# Coupling-constant threshold laws in three dimensions

## 1. Premises and conventions

**P1. Hamiltonian.** A nonrelativistic, spinless particle of mass $m$ moves in the central potential $V(r)=\lambda W(r)$. The shape $W$ is fixed, and the dimensionless coupling $\lambda>0$ is varied. The wave function is $u(r)/r$ times a spherical harmonic of angular momentum $l$. Put

$$w=-\frac{2m}{\hbar^2}W,\qquad E=-\frac{\hbar^2\kappa^2}{2m},\qquad \kappa\ge 0 .$$

The radial Schrödinger equation is then

$$u''=\left[\frac{l(l+1)}{r^2}+\kappa^2-\lambda w(r)\right]u. \tag{1}$$

**P2. Attraction of short range.** The function $w$ is piecewise continuous for $r>0$, with $w\ge0$ and $0<\int_0^\infty r\,w\,dr<\infty$.

**P3. Bound state.** A solution of (1) is called regular if it behaves as a multiple of $r^{l+1}$ at the origin. A bound state is a regular, square-integrable solution with $\kappa>0$.

**P4. Critical coupling.** At $\lambda=\lambda_c$ and $\kappa=0$, equation (1) has a regular solution $u_0$ with $r^l u_0\to1$ as $r\to\infty$. This limit fixes the normalisation of $u_0$, the threshold solution.

Write

$$\delta=\lambda-\lambda_c,\qquad M_0=\int_0^\infty w\,u_0^2\,dr,\qquad N_0=\int_0^\infty u_0^2\,dr. \tag{2}$$

Since $u_0^2$ has the tail $r^{-2l}$, the integral $N_0$ diverges for $l=0$ and converges for $l\ge1$. Below, $\kappa$ and $\lambda$ stay in a bounded range. The letter $C$ denotes a constant, independent of $r$, $\kappa$ and $\lambda$, that may change from line to line. Integrals without limits run from $0$ to $\infty$.

## 2. The decaying solution

For $\lambda=0$, equation (1) has the solution

$$k(r)=r^{-l}p_l(\kappa r),\qquad p_l(x)=\frac{x^\nu K_\nu(x)}{2^{\nu-1}\Gamma(\nu)},\qquad \nu=l+\tfrac12 ,$$

where $K_\nu$ is the modified Bessel function. Each $p_l$ is $e^{-x}$ times a polynomial of degree $l$, with $p_l(0)=1$. In particular $p_0=e^{-x}$ and $p_1=(1+x)e^{-x}$. The relation $(x^\nu K_\nu)'=-x^\nu K_{\nu-1}<0$ shows that $p_l$ decreases. Hence

$$0<p_l\le1,\qquad \frac{k(s)}{k(t)}\le\left(\frac ts\right)^l\quad\text{for } t\le s. \tag{3}$$

For $\lambda>0$ seek a solution $f=k\,y$ with $y\to1$ at infinity. Substitution in (1) gives $(k^2y')'=-\lambda w k^2y$. Integrate once from $r$ to infinity:

$$y'(r)=\frac{\lambda}{k(r)^2}\int_r^\infty w\,k^2\,y\,ds. \tag{4}$$

Integrate again and exchange the order of the integrations:

$$y(r)=1-\lambda\int_r^\infty G_\kappa(r,s)\,w(s)\,y(s)\,ds,\qquad G_\kappa(r,s)=\int_r^s\frac{k(s)^2}{k(t)^2}\,dt. \tag{5}$$

Conversely, differentiating a bounded solution of (5) returns (4) and then (1).

By (3), $0\le G_\kappa\le s/(2l+1)$ for every $\kappa\ge0$. Define

$$Q(r)=\frac1{2l+1}\int_r^\infty s\,w(s)\,ds .$$

By P2, $Q(0)$ is finite and $Q(\infty)=0$. Solve (5) by iteration. The $n$th term is an integral over the ordered region $r<s_1<\dots<s_n$, so its modulus is at most $(\lambda Q)^n/n!$. The series therefore converges uniformly, and

$$|y(r)-1|\le e^{\lambda Q(r)}-1. \tag{6}$$

Each term is continuous in $(r,\kappa,\lambda)$ by dominated convergence, including at $r=0$ and $\kappa=0$. Uniform convergence passes this continuity to $y$. The bound (6) does not contain $\kappa$, so $|y|\le C$, and $y\to1$ at infinity uniformly in $\kappa$ and $\lambda$.

For the derivative, (3) and (4) give

$$|r\,y'(r)|\le C\int_r^\infty \frac rs\;s\,w(s)\,ds. \tag{7}$$

The right side vanishes as $r\to\infty$ because it is at most $CQ(r)$. It vanishes as $r\to0$ by dominated convergence, because $r/s\le1$ and $r/s\to0$ at fixed $s$.

Define the Jost function $F(\kappa,\lambda)=y(0)$, which is continuous in both arguments. From $f=ky$ and (7),

$$r^lf\to F,\qquad r^{l+1}f'\to-lF\qquad(r\to0). \tag{8}$$

## 3. The regular solution and the bound-state condition

Write a second solution of (1) as $\varphi=r^{l+1}z$, with $z(0)=1$. Then $(r^{2l+2}z')'=r^{2l+2}(\kappa^2-\lambda w)z$. Two integrations from the origin give

$$z(r)=1+\frac1{2l+1}\int_0^r\left[1-\left(\frac sr\right)^{2l+1}\right]s\,(\kappa^2-\lambda w)\,z\,ds .$$

The bracket lies between 0 and 1, and $s(\kappa^2+\lambda w)$ is integrable on bounded intervals. Iteration converges as in Section 2. It gives $z\to1$ and $rz'\to0$ as $r\to0$, uniformly in $\kappa$ and $\lambda$.

The Wronskian of two solutions of (1) is constant. Evaluate it at the origin with (8):

$$f\varphi'-f'\varphi=(l+1)F+lF=(2l+1)F. \tag{9}$$

Thus $f$ is regular when $F=0$, and is not regular otherwise.

At large $r$ a solution independent of $f$ is $f\int^r dt/f^2$. It grows as $e^{\kappa r}$ for $\kappa>0$ and as $r^{l+1}$ for $\kappa=0$. Both P3 and P4 exclude it. Two conclusions follow.

- The bound states are the functions $f$ at the zeros of $F(\kappa,\lambda)$ with $\kappa>0$.
- The threshold solution $u_0$ is $f$ at $(0,\lambda_c)$, and $F(0,\lambda_c)=0$. Write $u_0=r^{-l}y_0$. Near the origin $u_0\simeq Ar^{l+1}$, with $A\ne0$ because $u_0$ does not vanish identically.

Choose a radius $r_1$ so small that $\frac12\le z\le2$ for $r\le r_1$, throughout the range of $\kappa$ and $\lambda$. A regular $f$ equals $\varphi\,f(r_1)/\varphi(r_1)$, so it obeys $|f|\le Cr^{l+1}$ for $r\le r_1$. This applies to $u_0$ and to the bound states. Every $f$, regular or not, obeys $|f|\le Cr^{-l}$ by (3) and (6). Therefore

$$|f\,u_0|\le Cr\quad(r\le r_1),\qquad |f\,u_0|\le Cr^{-2l}\quad(r\ge r_1). \tag{10}$$

## 4. An identity for the Jost function

Take $f$ at $(\kappa,\lambda)$ and $u_0$ at $(0,\lambda_c)$. Multiply the equation for $u_0$ by $f$, multiply the equation for $f$ by $u_0$, and subtract. The centrifugal terms cancel:

$$(f\,u_0'-f'u_0)'=(\delta\,w-\kappa^2)\,f\,u_0 .$$

Integrate from $0$ to $\infty$. At the origin, (8) and $u_0\simeq Ar^{l+1}$ show that the bracket on the left tends to $(2l+1)AF$. For $\kappa>0$ it vanishes at infinity, since $f$ and $f'$ decay exponentially while $u_0$ and $u_0'$ are bounded. The result is

$$(2l+1)A\,F(\kappa,\lambda)=\kappa^2N-\delta\,M,\qquad N=\int f\,u_0\,dr,\qquad M=\int w\,f\,u_0\,dr. \tag{11}$$

For $\kappa=0$ the bracket equals $r^{-2l}(y\,y_0'-y'y_0)$, which vanishes at infinity by (7). Equation (11) then holds with the term $\kappa^2N$ omitted.

## 5. The two integrals near threshold

Let $(\kappa,\delta)\to(0,0)$. By the continuity of $y$, $f\to u_0$ at each $r>0$.

**The integral $M$.** By (10), $w|fu_0|\le Crw$ for all $r$. This bound is integrable by P2, so dominated convergence gives

$$M\to M_0>0. \tag{12}$$

The limit is positive because $w>0$ on some interval and the zeros of $u_0$ are isolated.

**The integral $N$ for $l=0$.** Here $f=e^{-\kappa r}y$ and $u_0=y_0$. Substitute $x=\kappa r$:

$$\kappa N=\int e^{-x}\,y(x/\kappa)\,y_0(x/\kappa)\,dx\;\to\;\int e^{-x}dx=1. \tag{13}$$

The limit may be taken under the integral because $y$ and $y_0$ are bounded, and by (6) both tend to 1 at each fixed $x>0$. So $N$ grows as $1/\kappa$, and the term $\kappa^2N$ in (11) is of first order in $\kappa$.

**The integral $N$ for $l\ge1$.** The bound (10) is now itself integrable. Dominated convergence gives

$$N\to N_0,\qquad 0<N_0<\infty, \tag{14}$$

and the term $\kappa^2N$ is of second order in $\kappa$.

Both cases take the form

$$(2l+1)A\,F=\kappa^\sigma R-\delta\,M,\qquad R\to R_0>0. \tag{15}$$

For $l=0$ the symbols mean $\sigma=1$, $R=\kappa N$ and $R_0=1$. For $l\ge1$ they mean $\sigma=2$, $R=N$ and $R_0=N_0$.

## 6. One level leaves the threshold

Choose $\kappa_*$ and $\delta_*$ so small that, for $\kappa\le\kappa_*$ and $|\delta|\le\delta_*$, both $R$ and $M$ lie within a factor 2 of their limits.

**Below the critical coupling.** For $\delta\le0$ the right side of (15) is positive for $0<\kappa\le\kappa_*$. There is no bound state in this window.

**Existence.** Let $0<\delta<\kappa_*^\sigma R_0/(4M_0)$, with $\delta\le\delta_*$. The right side of (15) is negative at $\kappa=0$ and positive at $\kappa=\kappa_*$. Since $F$ is continuous, the intermediate value theorem gives a zero in between. Every zero in the window obeys

$$\kappa^\sigma=\delta\,\frac MR\le\frac{4M_0}{R_0}\,\delta, \tag{16}$$

so $\kappa\to0$ as $\delta\to0^+$.

**Uniqueness.** Suppose $f$ and $\tilde f$ are bound states at the same $\lambda$, with $\kappa$ and $\tilde\kappa$ in the window. As in Section 4,

$$(f\tilde f'-f'\tilde f)'=(\tilde\kappa^2-\kappa^2)f\tilde f .$$

Both functions are regular and both decay, so the boundary terms vanish. If $\kappa\ne\tilde\kappa$, then $\int f\tilde f\,dr=0$.

Now evaluate the same overlap as $\delta\to0^+$. For $l=0$, substitute $x=(\kappa+\tilde\kappa)r$ and argue as in (13). For $l\ge1$, use dominated convergence with the bounds $Cr^{l+1}$ and $Cr^{-l}$ of Section 3. This gives

$$(\kappa+\tilde\kappa)\int f\tilde f\,dr\to1\quad(l=0),\qquad \int f\tilde f\,dr\to N_0\quad(l\ge1). \tag{17}$$

The overlap is positive for small $\delta$, which contradicts orthogonality. Hence the window holds one radial level of the given $l$.

## 7. The threshold laws

Insert the limits (12), (13) and (14) in the equality (16), and restore $w=2m|W|/\hbar^2$. Under P1 to P4, the following laws hold as $\delta\to0^+$.

**For $l=0$,** with $u_0\to1$ at infinity,

$$\boxed{\;\kappa=(\lambda-\lambda_c)\,\frac{2m}{\hbar^2}\int|W|\,u_0^2\,dr\;[1+o(1)]\;} \tag{18}$$

and the energy is quadratic in the excess coupling:

$$E=-\frac{2m}{\hbar^2}\left(\int|W|\,u_0^2\,dr\right)^2(\lambda-\lambda_c)^2\,[1+o(1)] .$$

**For $l\ge1$,** $\kappa^2=\delta\,(M_0/N_0)[1+o(1)]$, and the energy is linear in the excess coupling:

$$\boxed{\;E=-(\lambda-\lambda_c)\,\frac{\int|W|\,u_0^2\,dr}{\int u_0^2\,dr}\;[1+o(1)]\;} \tag{19}$$

The normalisation of $u_0$ cancels in (19). The slope is the expectation value of $W$ in the normalised threshold state.

**Size of the state.** Set $\tilde f=f$ in (17). For $l=0$ the norm $\int f^2dr$ approaches $1/(2\kappa)$ in ratio. The probability of finding the particle inside a fixed radius $b$ is therefore

$$P(r<b)=2\kappa\int_0^b u_0^2\,dr\;[1+o(1)],$$

which vanishes linearly in $\delta$. The substitution $x=2\kappa r$ also gives $(2\kappa)^2\int rf^2dr\to\int xe^{-x}dx=1$. Hence $2\kappa\langle r\rangle\to1$, and the mean radius diverges as $1/\delta$.

For $l\ge1$ the norm tends to $N_0$, and $P(r<b)\to\int_0^bu_0^2\,dr/N_0$. The state keeps a nonzero probability inside any fixed radius as its binding energy vanishes.

## 8. The next term for $l=1$

**P5. Third moment.** In this section assume also $\int r^3w\,dr<\infty$.

Write $p=p_1$. From $p'(x)=-xe^{-x}$ follows $0\le1-p(x)\le x^2/2$, and hence $1-p^2\le x^2$. The kernel in (5) is

$$G_\kappa(r,s)=\int_r^s\left(\frac ts\right)^2\left[\frac{p(\kappa s)}{p(\kappa t)}\right]^2dt .$$

The ratio in square brackets lies between $p(\kappa s)$ and 1. Therefore $0\le G_0-G_\kappa\le\kappa^2s^3/3$.

Subtract equation (5) for $y_0$ from equation (5) for $y$:

$$y-y_0=\int_r^\infty(\lambda_cG_0-\lambda G_\kappa)\,w\,y_0\,ds-\lambda\int_r^\infty G_\kappa\,w\,(y-y_0)\,ds .$$

By P2 and P5 the first integral is at most $C(\kappa^2+|\delta|)$ in modulus. Iteration multiplies this bound by at most $e^{\lambda Q(0)}$. On the level, $\delta=O(\kappa^2)$ by (19). So $y-y_0=O(\kappa^2)$, uniformly in $r$.

Now $fu_0=p\,y\,y_0/r^2$, with $p=p(\kappa r)$, and $y_0=O(r^3)$ at the origin. For $M$,

$$M-M_0=\int w\,p\,(y-y_0)\frac{y_0}{r^2}\,dr+\int w\,\frac{p-1}{r^2}\,y_0^2\,dr=O(\kappa^2),$$

because $w|y_0|/r^2$ and $wy_0^2$ are integrable and $|p-1|/r^2\le\kappa^2/2$. For $N$,

$$N-N_0=\int p\,(y-y_0)\frac{y_0}{r^2}\,dr+\int\frac{p-1}{r^2}\,(y_0^2-1)\,dr+\int\frac{p-1}{r^2}\,dr .$$

The three terms are treated in turn.

- The first is $O(\kappa^2)$, because $|y_0|/r^2$ is integrable.
- The second is at most $\frac12\kappa^2\int|y_0^2-1|\,dr$ in modulus. By (6), $|y_0^2-1|\le CQ$. The integral $\int Q\,dr=\frac13\int s^2w\,ds$ is finite by P2 and P5, so this term is $O(\kappa^2)$.
- The third is elementary after the substitution $x=\kappa r$:

$$\kappa\int\frac{(1+x)e^{-x}-1}{x^2}\,dx=\kappa\left[\frac{1-e^{-x}}{x}\right]_0^\infty=-\kappa .$$

Thus $N=N_0-\kappa+O(\kappa^2)$. The condition $F=0$ in (11) becomes

$$\delta\,M_0=N_0\kappa^2-\kappa^3+O(\kappa^4). \tag{20}$$

Define the leading values $\kappa_1^2=\delta M_0/N_0$ and $E_1=-\hbar^2\kappa_1^2/2m$. Equation (20) reads $\kappa^2=\kappa_1^2[1+\kappa/N_0+O(\kappa^2)]$. Inserting $\kappa=\kappa_1+O(\delta)$ in the bracket gives

$$E=E_1\left[1+\frac{\kappa_1}{N_0}+O(\delta)\right]. \tag{21}$$

The first correction to the linear law is of order $\delta^{3/2}$ and deepens the level. Here $N_0$ must be taken with the normalisation $ru_0\to1$, which makes it an inverse length.

## 9. Two checks in closed form

In this section the range of the potential is the unit of length.

**Hulthén potential, $l=0$.** Take $w=1/(e^r-1)$ and $u=e^{-\kappa r}(1-e^{-r})$. Then

$$u''-\kappa^2u=-(1+2\kappa)\,e^{-(1+\kappa)r},\qquad wu=e^{-(1+\kappa)r}.$$

So $u$ solves (1) for $\lambda=1+2\kappa$. Hence $\lambda_c=1$ and $\kappa=\delta/2$. The threshold solution is $u_0=1-e^{-r}$, and $M_0=\int e^{-r}(1-e^{-r})\,dr=\frac12$, in agreement with (18).

**Square well, $l=1$.** Take $w=1$ for $r<1$ and $w=0$ beyond. Inside, $u\propto rj_1(Kr)$, with $K^2=\lambda-\kappa^2$ and $j_l$ the spherical Bessel function. Outside, $ru\propto p_1(\kappa r)$. Matching $(ru)'/(ru)$ at $r=1$ gives

$$\frac{K\,j_0(K)}{j_1(K)}=-\frac{\kappa^2}{1+\kappa}.$$

The first threshold is at $K=\pi$, so $\lambda_c=\pi^2$. To first order in $K^2-\pi^2$ the left side is $-\frac12(K^2-\pi^2)=-\frac12(\delta-\kappa^2)$. Hence

$$\delta=3\kappa^2-2\kappa^3+O(\kappa^4).$$

The threshold solution is $\pi rj_1(\pi r)$ inside and $1/r$ outside. The inner part contributes $\frac12$ to $N_0$ and the outer part contributes 1. So $M_0=\frac12$ and $N_0=\frac32$, and (20) gives the same two terms.

## 10. Illustration: the 2p level of the Yukawa potential

**Model.** A particle with the electron mass moves in the potential $\lambda W$, with

$$W(r)=-\frac{e^2}{4\pi\varepsilon_0}\,\frac{e^{-\mu r}}{r}.$$

Let $a_0$ be the Bohr radius and $E_h$ the hartree. The screening is given as $\mu a_0$ = 0.2202. Here $w=2e^{-\mu r}/(a_0r)$, which satisfies P2 and P5. The 2p level is the lowest level with $l=1$.

Put $x=\mu r$, $q=\kappa/\mu$ and $g=2\lambda/(\mu a_0)$. Equation (1) and the energy become

$$\frac{d^2u}{dx^2}=\left[\frac2{x^2}+q^2-g\,\frac{e^{-x}}x\right]u,\qquad E=-\tfrac12(\mu a_0)^2q^2E_h. \tag{22}$$

This is (1) with coupling $g$ and shape $e^{-x}/x$. Let $g_c$ be its smallest critical coupling, and normalise $u_0$ by $xu_0\to1$. Denote the integrals (2) in these variables by $\hat M_0$ and $\hat N_0$. In the next two steps primes mean $d/dx$.

**Normalisation.** At $q=0$, equation (22) gives $(x^2u_0'-2xu_0)'=-g_c\,xe^{-x}u_0$. The bracket is $0$ at the origin and tends to $-3$ at infinity. The condition $xu_0\to1$ is therefore equivalent to

$$g_c\int xe^{-x}u_0\,dx=3. \tag{23}$$

**Norm.** Write $u_0''=Uu_0$, with $U=2/x^2-g_ce^{-x}/x$, and put $\rho=u_0^2$. Three differentiations give $\rho'''=4U\rho'+2U'\rho$. Multiply by $x^3$ and integrate by parts. The boundary terms vanish, since $\rho$ goes as $x^4$ at the origin and as $x^{-2}$ at infinity. This leaves

$$6\hat N_0=\int(12x^2U+2x^3U')\,\rho\,dx .$$

The centrifugal part of $U$ contributes $16\hat N_0$ to the right side. The Yukawa part contributes $-2g_c\int x(5-x)e^{-x}\rho\,dx$. Both integrals of (2) thus have exponentially decaying weights:

$$\hat N_0=\frac{g_c}5\int x(5-x)\,e^{-x}u_0^2\,dx,\qquad \hat M_0=\int\frac{e^{-x}}x\,u_0^2\,dx. \tag{24}$$

**Discretisation.** Substitute $x=e^t$ and $u=x^{1/2}\chi(t)$ in (22):

$$-\frac{d^2\chi}{dt^2}+\frac94\chi+q^2x^2\chi=g\,xe^{-x}\chi. \tag{25}$$

Expand $\chi$ in sinc functions centred on 55 points $t_j$, with step $h$ = 0.3, from $t$ = −8 to 8.2. On this grid functions of $x$ are diagonal matrices, and $-d^2/dt^2$ is the matrix

$$T_{jj}=\frac{\pi^2}{3h^2},\qquad T_{jn}=\frac{2(-1)^{j-n}}{h^2(j-n)^2}\quad(j\ne n).$$

An integral over $x$ becomes a sum with the weights $hx_j$.

At $q=0$, equation (25) is a generalised eigenvalue problem for $g$. Its smallest eigenvalue is $g_c$, and its eigenvector, scaled by (23), gives $u_0$. At fixed $g>g_c$, equation (25) is a generalised eigenvalue problem for $-q^2$. Its lowest eigenvalue gives the 2p energy $E_{\rm grid}$ without use of the threshold law.

**Threshold values.** The calculation gives

- $g_c$ = 9.081959,
- $\hat M_0$ = 0.086569,
- $\hat N_0$ = 0.68697.

A wider grid with step 0.27 changes $g_c$ by less than one part in $10^7$.

At the given screening the critical coupling is $\lambda_c=g_c\mu a_0/2$ = 0.9999237. Equivalently, at $\lambda=1$ the level reaches threshold at the screening $\mu_c$ with $\mu_ca_0=2/g_c$ = 0.2202168.

**Threshold law.** Since $g-g_c=2\delta/(\mu a_0)$, equations (19) and (21) become

$$E_1=-S\,\delta,\qquad E=E_2+O(\delta^2),\qquad E_2=E_1\left(1+B\sqrt\delta\right),$$

with

$$S=\mu a_0\,\frac{\hat M_0}{\hat N_0}\,E_h,\qquad B=\left(\frac{2\hat M_0}{\mu a_0\,\hat N_0^3}\right)^{1/2}.$$

The values are $S$ = 0.7551 eV and $B$ = 1.557. The table compares both approximations with the grid energy. Its last column is the scaled remainder $D=(E_{\rm grid}-E_2)/(E_1\delta)$.

| $\lambda$ | $\delta$ | $E_1$ (meV) | $E_2$ (meV) | $E_{\rm grid}$ (meV) | $D$ |
|---|---|---|---|---|---|
| 1 | 7.63 × 10⁻⁵ | −0.05763 | −0.05841 | −0.05842 | 2.6 |
| 1.001 | 0.00108 | −0.8127 | −0.8542 | −0.8565 | 2.6 |
| 1.01 | 0.0101 | −7.608 | −8.798 | −8.996 | 2.6 |

In each row the grid level lies below $E_1$, and $E_2$ is closer to it than $E_1$ is. From the first row to the second, $\delta$ grows more than tenfold while $D$ changes by less than a fifth, in line with the $O(\delta)$ remainder in (21).

The excess coupling $\delta$ runs along the logarithmic axis of the figure, which shows the 2p energy divided by the linear law $E_1$ at fixed $\mu a_0$ = 0.2202. The three grid energies approach the linear law as $\delta$ decreases, and they follow the curve $E_2/E_1=1+B\sqrt\delta$. At $\delta$ = 0.0101 the grid ratio is 1.182 against 1.156 on the curve, and the gap is the remainder $D\delta$.

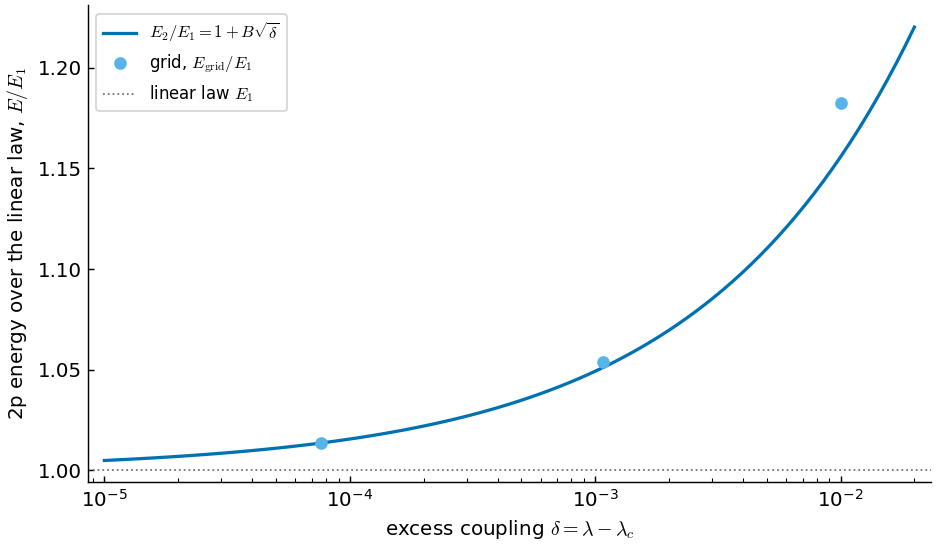

At $\lambda=1$ and $\mu a_0$ = 0.2202 the model's 2p level is bound by 0.05842 meV. This exceeds the linear law (19) by 1.38 %, against the 1.36 % given by the $\delta^{3/2}$ term of (21).